Dear colleague,

Two polycrystalline silicon transistors with the same channel length L can hold different numbers N of grain boundaries, and this alone makes their resistances differ. For a long, narrow channel the mean of N is L/g and its variance approaches c²L/g, where g is the mean boundary spacing and c is the standard deviation of the spacing divided by g. Below I derive this law, turn it into a resistance spread, and apply it to exponentially distributed spacings.

PREMISES

(a) The channel is so narrow that every boundary crosses its full width. The current then passes through grains and boundaries in series, and position along the channel is the one coordinate needed.

(b) The spacings X between neighbouring boundaries are independent and share a probability density f(x), with mean g and finite variance c²g². Hence ⟨X²⟩ = (1 + c²)g². Angle brackets denote averages over transistors.

(c) The source edge, at x = 0, is placed without regard to the boundaries in a long, statistically homogeneous film. The drain edge is at x = L.

(d) At the fixed gate voltage and small drain voltage considered, each boundary adds the same resistance r, and the grains add a resistance R_g per unit length. Boundaries take up no length, and contact resistance is left out.

"Relative spread" means the standard deviation over transistors divided by the mean.

STEP 1: THE FIRST BOUNDARY

The source edge is more likely to land in a long spacing than in a short one. By the law of large numbers, the fraction of film length lying in spacings between y and y + dy is y f(y) dy/g. Within such a spacing the edge is uniformly placed, so the distance D to the next boundary has density 1/y on the interval from 0 to y. Averaging over y gives the density of D:

d(x) = ∫ₓ^∞ (1/y)(y f(y)/g) dy = [1 − F(x)]/g,   (1)

where F(x) is the probability that a spacing is at most x. The spacings after this first boundary are independent of D and have density f.

STEP 2: THE MEAN COUNT

Let f̂(s) = ∫₀^∞ exp(−sx) f(x) dx for s > 0, and define d̂(s) in the same way. Integrating (1) by parts gives

d̂(s) = [1 − f̂(s)]/(gs).

The kth boundary lies at D plus k − 1 full spacings, so the transform of its position density is d̂ f̂ᵏ⁻¹. Summing the geometric series over k gives the transform of the mean number of boundaries per unit length:

d̂/(1 − f̂) = 1/(gs).

This is the transform of the constant 1/g. The density of boundaries is therefore 1/g at every distance from the source, and

⟨N⟩ = L/g.   (2)

No long-channel limit was needed here.

STEP 3: COUNTING PAIRS

The variance requires ⟨N²⟩, which I obtain by counting pairs. A channel with N boundaries contains N(N − 1)/2 pairs. Assign each pair to its member nearer the source.

Let H(u) be the mean number of further boundaries within a distance u after a given boundary. The spacings beyond a boundary at x do not depend on how that boundary was reached, so it has on average H(L − x) partners between itself and the drain. Boundaries occur with density 1/g, which gives

⟨N(N − 1)⟩ = (2/g) ∫₀ᴸ H(L − x) dx = (2/g) ∫₀ᴸ H(u) du.   (3)

Since Var N = ⟨N(N − 1)⟩ + ⟨N⟩ − ⟨N⟩²,

Var N = L/g − L²/g² + (2/g) ∫₀ᴸ H(u) du.   (4)

This holds for every L. What remains is to find H(u) at large u, including its constant term, because that constant contributes to the variance in proportion to L.

STEP 4: THE MEAN NUMBER AFTER A BOUNDARY

Start at a boundary and let Sₙ be the sum of the next n spacings, with S₀ = 0. Let n(u) be the number of further boundaries within distance u, so that H(u) = ⟨n(u)⟩. This mean is finite: the probability that Sₙ ≤ u is at most exp(su) f̂(s)ⁿ, and f̂(s) < 1 makes the sum over n converge.

The first boundary beyond u has index n(u) + 1. Its position is a sum in which spacing Xₖ appears if Sₖ₋₁ ≤ u. That condition involves only the spacings before Xₖ, so it is independent of Xₖ. Averaging term by term gives

⟨position of first boundary beyond u⟩ = g Σₖ Prob(Sₖ₋₁ ≤ u) = g[1 + H(u)], with k = 1, 2, 3, …   (5)

The same position equals u plus an overshoot. Call the mean overshoot B(u). Then

H(u) = u/g − 1 + B(u)/g.   (6)

To find B(u), consider the last boundary at or before u, at position y. The next spacing must exceed u − y, and the excess is the overshoot. Define

z(t) = ∫ₜ^∞ (x − t) f(x) dx,

which is the mean of the excess of a spacing over t, counted as zero when there is none. Summing over the possible positions y gives

B(u) = ∫ z(u − y) dU(y), with y from 0 to u,

where U(y) = 1 + H(y) includes the starting boundary.

The function z is non-negative and non-increasing, and its integral is finite:

∫₀^∞ z(t) dt = ∫₀^∞ f(x) [∫₀ˣ (x − t) dt] dx = ⟨X²⟩/2 = (1 + c²)g²/2.   (7)

For such a function, and for spacings that have a density and a finite mean, the key renewal theorem states that B(u) tends to 1/g times the integral of z. Therefore

B(u) → (1 + c²)g/2 as u → ∞.

Inserting this in (6) gives

H(u) = u/g + (c² − 1)/2 + δ(u), with δ(u) → 0 as u → ∞.   (8)

The sign of the constant has a direct meaning. Within a sufficiently long distance u, a boundary is followed on average by fewer others than the value u/g given by the average density alone if c < 1, and by more if c > 1.

STEP 5: THE VARIANCE

Put (8) into (4). The integral of u/g is L²/(2g), so its contribution cancels −L²/g². The constant contributes (c² − 1)L/g, which combines with L/g:

Var N = c²L/g + (2/g) ∫₀ᴸ δ(u) du.   (9)

Since δ(u) is bounded on every finite interval and tends to zero, its average over 0 to L also tends to zero. Dividing (9) by L/g therefore gives

Var N/(L/g) → c² as L/g → ∞.   (10)

This is the renewal law for the boundary count.

A CHECK BY ANOTHER ROUTE

Let each spacing be the sum of two independent exponential lengths, each with mean g/2. The variance of a spacing is then 2(g/2)² = g²/2, so c² = 1/2.

Mark the end of every exponential length. The number K of marks in the channel is Poisson distributed with mean m = 2L/g, and every second mark is a boundary. The source edge lies in the first or the second length of a spacing with equal probability, independently of K. For even K, the count is N = K/2. For odd K, it is (K − 1)/2 or (K + 1)/2 with equal probability. Thus the mean of N at given K is K/2, while its variance at given K is 0 for even K and 1/4 for odd K.

The probability of an odd K is [1 − exp(−2m)]/2. Adding the variance of the conditional mean to the mean of the conditional variance gives

Var N = m/4 + [1 − exp(−2m)]/8 = L/(2g) + [1 − exp(−4L/g)]/8.

The first term is c²L/g. The second stays below 1/8 at every length, so the ratio in (10) tends to 1/2, as required.

STEP 6: FROM COUNT TO RESISTANCE

By premises (a) and (d), the channel resistance is

R = R_g L + rN.   (11)

The grain term is the same in every transistor, because the grain lengths inside the channel add up to L wherever the boundaries fall. The mean is R_g L + rL/g, and the standard deviation is r times that of N. For a long channel, the relative spread η is therefore

η = r c (L/g)^(1/2)/(R_g L + rL/g).   (12)

Multiplying numerator and denominator by g/L gives a form that is easier to read:

η = c p (g/L)^(1/2), with p = r/(r + R_g g).   (13)

Here p is the share of the mean resistance that comes from boundaries. At fixed film properties, a channel four times as long has half the relative spread.

You can also use (11) in reverse. Plot the mean and the variance of R against L for a set of long channels on the same film. Their slopes are

A = R_g + r/g and V = r²c²/g.

If g and c are known from images of the film, then

r = (Vg)^(1/2)/c and R_g = A − (V/g)^(1/2)/c.   (14)

The variance thus separates the boundary resistance from the grain resistance, which the slope of the mean alone cannot do.

STEP 7: EXPONENTIAL SPACINGS

Now take f(x) = exp(−x/g)/g. Its standard deviation equals its mean, so c = 1. The nth boundary after a given one has position density uⁿ⁻¹ exp(−u/g)/[gⁿ(n − 1)!]. Summing over n = 1, 2, 3, … turns the powers into exp(u/g), and the total density is 1/g. Hence H(u) = u/g, the remainder δ(u) vanishes, and (4) gives

Var N = L/g for every L.   (15)

For this distribution, (12) and (13) with c = 1 therefore hold without the long-channel condition.

They also show how grain size acts. At fixed L, r and R_g, differentiation of (13) with c = 1 gives

d(ln η)/dg = (r − R_g g)/[2g(r + R_g g)].   (16)

The relative spread rises with g until g = r/R_g, where boundaries and grains contribute equally to the mean resistance, and falls beyond that point. Larger grains mean fewer boundaries and a smaller boundary share, but also larger relative fluctuations in the count. Below r/R_g the fluctuations win.

NUMERICAL ILLUSTRATION

Consider a model narrow channel of length L = 20 µm with exponentially distributed spacings. I assume a mean spacing g = 500 nm, a boundary resistance r = 30 kΩ and a grain resistance per length R_g = 20 Ω/nm. The results belong to this model, not to a measured film.

The mean count is L/g = 40, and its standard deviation is (L/g)^(1/2) = 6.32. The grains contribute 400 kΩ and the boundaries on average 1200 kΩ, so the mean resistance is 1600 kΩ. The standard deviation of the resistance is r(L/g)^(1/2) = 190 kΩ. The relative spread is therefore

η = 11.9 %.

Equation (13) gives the same value from the boundary share p = 0.75.

Suppose you want a relative spread of 5 %. Solving (13) for the length with c = 1 gives L = g(p/η)² = 112.5 µm. Changing the grain size instead requires care: the spread peaks at g = r/R_g = 1500 nm, which is above the assumed spacing. With r, R_g and L unchanged, a modest increase in grain size from 500 nm would therefore make these transistors less alike.

Step 7 is illustrated here by the relative spread η as a function of the mean spacing g, with L = 20 µm, r = 30 kΩ and R_g = 20 Ω/nm held fixed. From the assumed spacing the curve still rises, reaches its maximum of 13.7 % at g = r/R_g, and falls for larger grains.

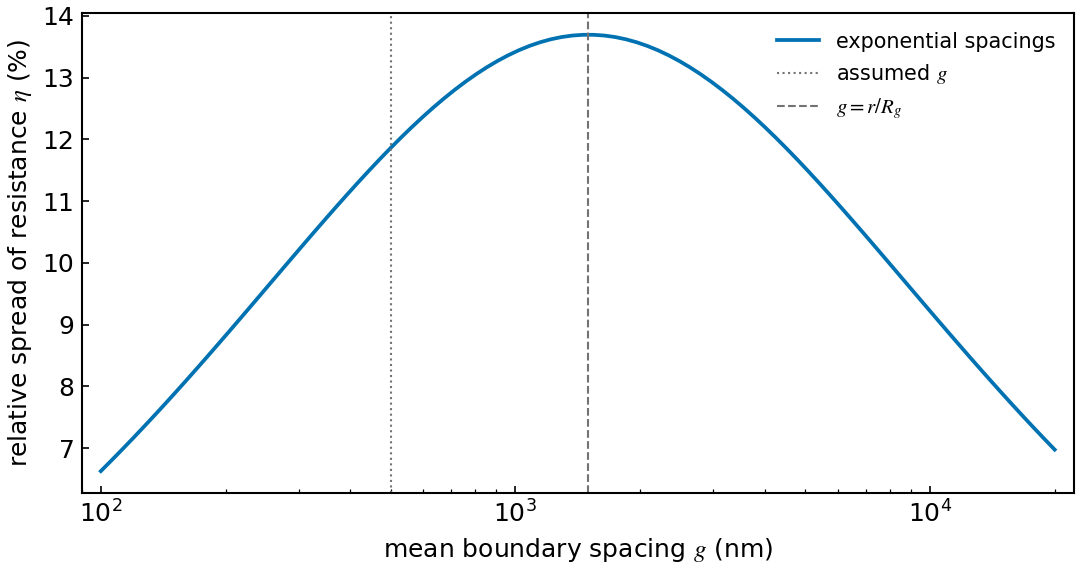

